No slip at the walls: an assumption behind the filling law of an open nanoslit

1. The law and its premises

A wetting liquid of viscosity μ and surface tension γ enters a slit of gap w that is vented at its far end. With contact angle θ, its front stands at a distance x from the mouth after a time t, where

x² = γ w cos θ · t / (3μ).   (1)

The premises are these:

- The slit is much wider than its gap, and its walls are rigid, flat and parallel.
- The liquid is Newtonian and incompressible, with uniform μ and γ.
- The contact angle is constant, equal on both walls, and has cos θ > 0.
- The flow is parallel to the walls from the mouth to the front.
- The reservoir and the vent are at the same pressure.
- Inertia, gravity, gas resistance and pressure losses at the mouth are neglected.
- The liquid touching a wall is at rest.

This page replaces the last premise, the no-slip condition, by a slip condition and keeps all the others, except in section 7, where immobile layers at the walls replace the uniform viscosity. The setting is a gap of 30 nm in an oxide-nitride stack, filled by hot phosphoric acid. One wall is taken as oxide and the other as nitride, so the two walls may slip differently.

2. Where the assumption enters

The derivation has three parts: a driving pressure, a flow resistance and a volume balance.

Driving pressure. The meniscus is a circular arc that meets both walls at the angle θ. Its radius is w/(2 cos θ), and the Young–Laplace law gives the pressure drop across it:

P = 2γ cos θ / w.   (2)

The motion of liquid along the walls does not appear here, because θ is held constant.

Flow resistance. Let y run from 0 at the first wall to w at the second, and let u(y) be the velocity along the slit. The pressure falls from the mouth to the front with the uniform gradient G = P/x, counted positive. The force balance on a layer of liquid is

μ u″ = −G.   (3)

Two integrations leave two constants. The no-slip condition, u(0) = u(w) = 0, fixes them and gives

u = G y (w − y) / (2μ),   mean velocity U₀ = G w² / (12μ).   (4)

This is where the assumption enters: it sets the number 12 in the resistance.

Volume balance. The liquid fills the whole gap behind the front, so the front moves at the mean velocity, dx/dt = U. This step holds for any velocity profile.

Putting (2) and (4) into the volume balance gives x dx/dt = γ w cos θ/(6μ). Integration from x = 0 at t = 0 gives (1).

3. The condition that replaces it

Navier's slip condition makes the velocity at a wall proportional to the shear rate there. For the two walls it reads

u(0) = b₁ u′(0),   u(w) = −b₂ u′(w).   (5)

The minus sign appears because u falls towards the second wall. The constants b₁ and b₂ are the slip lengths. If the tangent to the profile at a wall is extended into the solid, it reaches zero velocity at a depth b. No slip is the case b₁ = b₂ = 0. Both slip lengths are taken as constant and non-negative until section 7.

4. The first correction by a short route

Write the velocity as the no-slip profile plus a small addition, u = u₀ + u₁. Since u₀ already satisfies (3), the addition obeys u₁″ = 0 and is a straight line across the gap.

Its end values follow from (5). To first order in the slip lengths, the shear rate at each wall may be taken from the no-slip profile, where its magnitude is Gw/(2μ). The added velocities at the walls are therefore

u₁(0) = b₁ G w/(2μ),   u₁(w) = b₂ G w/(2μ).

The mean of a straight line is the average of its end values:

U₁ = (b₁ + b₂) G w / (4μ).

Dividing by U₀ = G w²/(12μ) gives the first correction,

U₁/U₀ = 3B/w,   B = b₁ + b₂.   (6)

The filling law to first order is then

x² ≈ (γ cos θ · t / 3μ) · (w + 3B).   (7)

For filling, slip acts to this order as if the gap in (1) were wider by 3B. With equal slip lengths b on both walls, the added width is 6b.

5. The full result, and what the first correction leaves out

Equation (3) can also be solved with (5) as it stands. The general solution that satisfies the condition at the first wall is

u = −G y²/(2μ) + A (y + b₁).

The condition at the second wall fixes the remaining constant:

A = (G w / 2μ) · (w + 2b₂) / (w + B).

Averaging u over the gap gives

U = −G w²/(6μ) + A (w + 2b₁)/2 = F · G w²/(12μ),

F = (w² + 4wB + 12 b₁b₂) / (w (w + B)).   (8)

The factor F does not depend on x or t. The front equation becomes x dx/dt = F γ w cos θ/(6μ), and its solution is

x² = F · γ w cos θ · t / (3μ).   (9)

Slip leaves the square-root growth in time intact and changes the prefactor.

To compare F with the first correction, separate the part linear in B:

F = 1 + 3B/w − 3(b₁ − b₂)² / (w (w + B)).   (10)

Three consequences follow.

First, for equal walls the last term vanishes, and F = 1 + 6b/w holds without truncation.

Second, for unequal walls the last term is negative. The first correction then overstates the gain in rate.

Third, the split of a fixed B between the walls has a bounded effect. The difference |b₁ − b₂| is largest when one wall carries all the slip, and then (10) reduces to 1 + 3B/(w + B). Therefore

1 + 3B/(w + B) ≤ F ≤ 1 + 3B/w.   (11)

The plot below shows F against B/w for three fixed splits of the slip between the walls. The curve for equal walls coincides with the first correction, while the other two fall increasingly below it as B/w grows. At B = w, the first correction gives F = 4, but slip at one wall only gives F = 2.5.

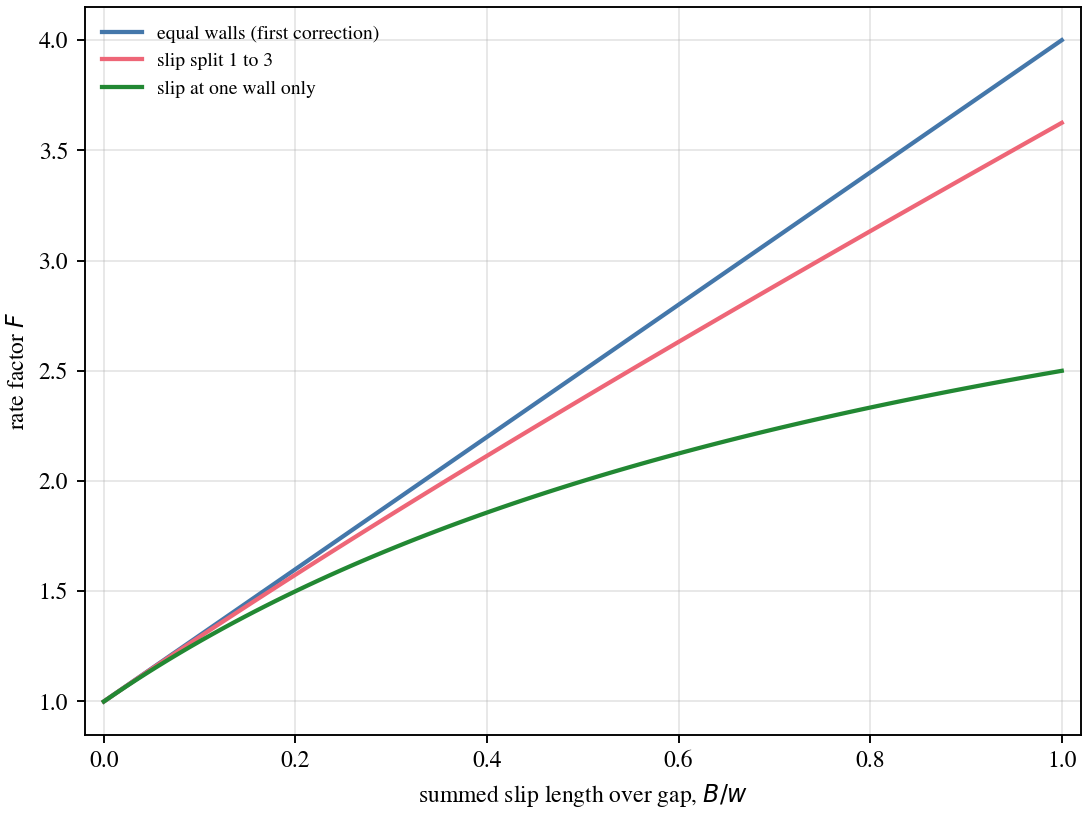

A limiting case checks (8). Let the first wall become frictionless, b₁ → ∞, while b₂ = 0. Equation (8) then gives F → 4. The same number follows from symmetry: a frictionless wall has zero shear, like the midplane of a no-slip slit of gap 2w. The mean velocity in that slit is G(2w)²/(12μ), which is 4U₀.

A power balance gives a second check. Per unit area of slit, the pressure gradient delivers the power G w U. For equal walls, viscous dissipation inside the liquid takes G²w³/(12μ), the same as without slip, because the shear-rate profile is unchanged. Friction at the two walls takes 2μ u(0)²/b = b G²w²/(2μ). The sum is (G²w³/12μ)(1 + 6b/w), in agreement with F.

6. Size in the oxide-nitride gap

The relative correction (6) contains the gap and the slip lengths alone. Surface tension, viscosity, contact angle and slit length cancel. For a gap of 30 nm, each nanometre of summed slip length B adds 10 % to the filling rate x²/t at first order.

A definite size needs slip lengths. The model assumes b₁ = 0.5 nm at the oxide wall and b₂ = 1.5 nm at the nitride wall, so B = 2 nm. The results are:

- First correction, 3B/w: 20 %.
- Full correction, F − 1: 19.7 %.
- Lower bound from (11): 18.8 %.

These percentages belong to the model with its assumed slip lengths. They are not measured properties of phosphoric acid on oxide or nitride.

To turn them into times, take a slit length L of 2000 nm. The model liquid has an assumed surface tension of 0.07 N/m, an assumed viscosity of 0.004 Pa s and an assumed cos θ of 0.87. The capillary pressure (2) is then 4.06 MPa. Setting x = L in (9) gives the filling time

t_L = 3μL² / (F γ w cos θ).   (12)

- Without slip, F = 1: 26.3 µs.
- With the first correction, F ≈ 1 + 3B/w: 21.9 µs.
- With the full factor (8): 22.0 µs.

Slip thus shortens the filling time by 16.4 % in this model. The percentage differs from F − 1 because the time contains 1/F.

The place where the series is cut also matters. Expanding the time itself to first order gives the ratio 1 − 3B/w = 0.800, while the full ratio 1/F is 0.836. Keeping the first correction in the rate and then inverting gives 0.833, which is closer to the full ratio here. For equal walls this second route is free of truncation error, since F is then linear in b.

The front position at a fixed time scales as √F. In this model the front is 9.40 % further in than (1) predicts, provided that it has not yet reached the vent.

7. The opposite sign: immobile layers

Suppose instead that liquid layers of thickness d₁ and d₂ are stuck to the walls. The meniscus still spans the full gap w, and the liquid behind it, stuck layers included, still fills the full gap. The flow passes through the remaining gap w − D, with D = d₁ + d₂ < w, and has zero velocity at the edges of the stuck layers.

The flow per unit width is G(w − D)³/(12μ). Dividing by the full gap w gives the speed of the front, and comparison with U₀ gives

F = (1 − D/w)³ ≈ 1 − 3D/w.   (13)

This is the first correction (6) with B replaced by −D. To first order, a stuck layer is a negative slip length of the same size.

With an assumed layer of 0.3 nm on each wall, the first correction is −6 % and the full one is −5.88 %. 

8. What a filling measurement can tell

Plot x² against t. By (9) the plot is a straight line through the origin with slope

K = F γ w cos θ / (3μ).

A straight line therefore does not test the no-slip condition. If slip is present and the viscosity is calculated from the slope with (1), using known γ, w and cos θ, it comes out as μ/F. In the model above, a liquid of 0.004 Pa s would be assigned 0.00334 Pa s.

Two gaps separate the effects. Let the gaps w_a and w_b have the same wall pair, liquid and contact angle. Equation (7) gives K = k(w + 3B) for both, with the same k = γ cos θ/(3μ). Eliminating k gives

3B = (K_a w_b − K_b w_a) / (K_b − K_a).   (14)

The viscosity, the surface tension and the contact angle are not needed for this step.

As a worked case, take w_a = 30 nm and w_b = 60 nm, and generate both slopes with the full factor (8) and the assumed slip lengths of section 6. Equation (14) returns B = 1.95 nm, against the input of 2 nm. The shortfall comes from the last term of (10), which (7) omits. With equal slip lengths that term is zero and (14) returns B without this error.

9. When the assumption may be kept

Choose a tolerance ε for the relative error in the filling rate. By (11), F − 1 is at most 3B/w for non-negative slip lengths. The no-slip law therefore stays within the tolerance, measured relative to the no-slip rate, if

w ≥ 3B/ε.   (15)

For a tolerance of 5 % and the assumed B of section 6, this requires a gap of at least 120 nm. The gap of 30 nm is narrower, and its full correction exceeds the tolerance.

The condition can also be turned round. In a gap of 30 nm, the same tolerance is guaranteed if the two slip lengths add up to no more than εw/3 = 0.500 nm.

10. Summary for use

The no-slip condition enters (1) through the flow resistance. Replacing it by Navier slip multiplies x²/t by F, and the first correction is

F ≈ 1 + 3(b₁ + b₂)/w.

For the 30 nm gap with the assumed slip lengths, this raises the filling rate by 20 % at first order and by 19.7 % in full.